# Halving the core polarizability in the dipole operator

A model atom has one valence electron outside a polarizable core. As the electron moves, it induces a dipole in the core, and this changes the coupling to light from $-\mathbf r$ to $-\mathbf r\,(1-\alpha w/r^3)$. Here $\alpha=6$ bohr³ is the core polarizability, and $w$ damps the electron's field inside a radius of about 2 bohr. The figure shows, for the s ground state, where the oscillator strength summed over all transitions comes from. The area under each curve is that sum.

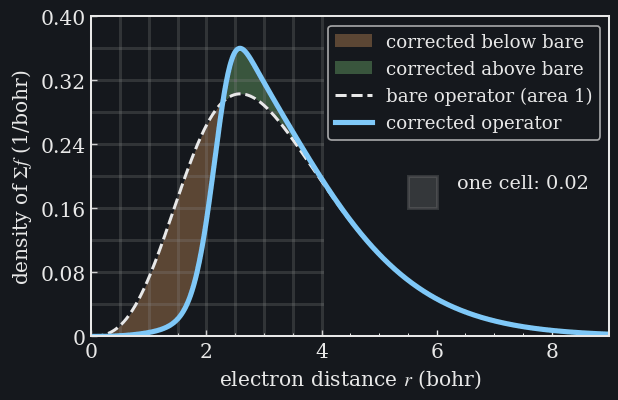

What happens if $\alpha$ in the operator is halved to 3 bohr³, while the ground state and the damping stay as they are?

Start with the areas. Count the brown cells, subtract the green ones, and multiply by 0.02. Call the result $D$: it is the strength missing from the blue curve.

The operator is linear in $\alpha$ and the strength is quadratic in the operator, so $D=A-B$, with a loss $A\propto\alpha$ and a gain $B\propto\alpha^2$. The loss arises only where the damping varies with $r$; integrated over this ground state, it is $A=0.28$. Your count then fixes $B=0.28-D$. Halving $\alpha$ halves $A$ and quarters $B$, so the new deficit is

$$D'=\frac{0.28}{2}-\frac{0.28-D}{4}=0.07+\frac{D}{4}.$$

A miscount of one whole cell shifts $D'$ by only 0.005.

**Prediction for $\alpha=3$ bohr³**

- **Total strength:** the area under the blue curve becomes about 0.90. Compare this with $1-D$: halving the correction restores far less than half of the missing strength, because the compensating gain shrinks faster than the loss.
- **Crossing:** it moves outward. Where the curves now cross, loss and gain cancel locally. Half the loss against a quarter of the gain leaves a net loss, so the new blue curve runs below the dashed one there.
- **Peak:** throughout the present green region, the blue curve's excess falls to a quarter or less. The maximum therefore drops from 0.36 to just under 0.32.
- **Inner region:** well inside 2 bohr, $w/r^3$ is nearly constant at $1/8$ bohr⁻³, so the operator is simply scaled by $1-\alpha/8$. The blue curve rises from $1/16$ to $25/64$ of the dashed height. Read the dashed curve at $r=1$ bohr to place the new point.

The dashed curve does not move, because only the operator has changed. Replacing the core itself would also alter the polarization potential, and with it the ground state. The total also includes transitions at high energy, where a core response taken as instantaneous is no longer justified; 0.90 is thus a prediction for this operator, not for a measured absorption spectrum.